Three model semiconductors have the same steady mobility and the same collision rate $\Gamma$, but different effective masses $m$ and different laws of deflection. In each, the band is isotropic and parabolic, the collisions are elastic, and neither $\Gamma$ nor the deflection law depends on speed. The plateau shared by the curves in panel (a) fixes only the ratio $\tau/m$, where $\tau$ is the momentum lifetime. The approach to it reveals how the electrons are deflected.

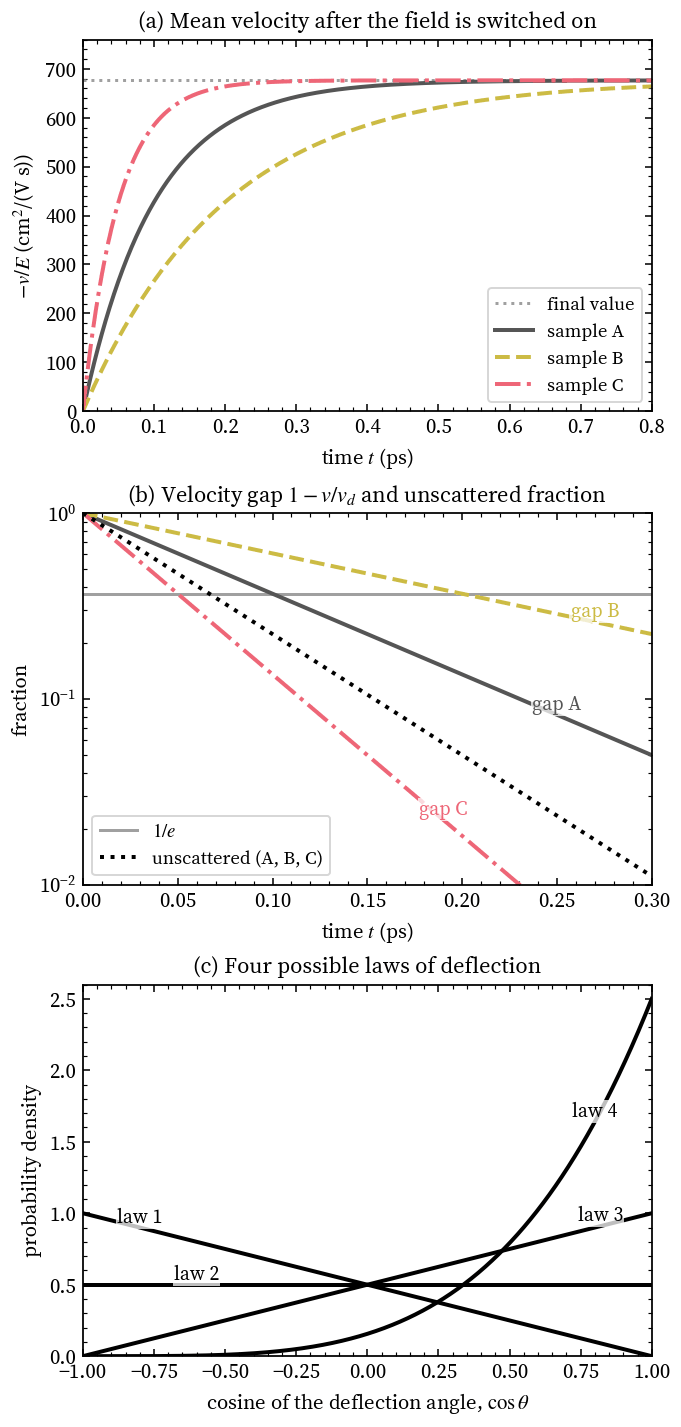

Panel (b) shows the gap between the mean velocity $v$ and its final value $v_d$, as a fraction of $v_d$. This gap decays exactly as an initial mean velocity would without a field, so it measures how much memory of direction survives. A collision leaves, on average, a fraction $g=\langle\cos\theta\rangle$ of the old velocity, and therefore

$$\frac{1}{\tau}=\Gamma(1-g).$$

The grey $1/e$ line turns this into a measurement. The dotted curve, the fraction of electrons not yet scattered, meets it at $1/\Gamma\approx0.067$ ps; gap A meets it at $\tau\approx0.10$ ps. Hence $1-g\approx0.67$ and $g\approx0.33$: in sample A a third of the forward velocity survives each collision.

Gap C lies on the other side of the dotted curve. Its memory fades faster than electrons collide. The unscattered electrons still carry their full share of the initial velocity, so the scattered ones must cancel part of it: on average they move backwards, and $g<0$. Only one law in panel (c) puts more weight on the left half than on the right, and it must belong to C.

For B, the crossing with the $1/e$ line gives a $g$ larger than that of A. Since law 3 has mean cosine $1/3$, the match for B follows too. These assignments rely on the short list of candidates: the transient yields the mean of $\cos\theta$, and any two laws that share this mean produce the same curve.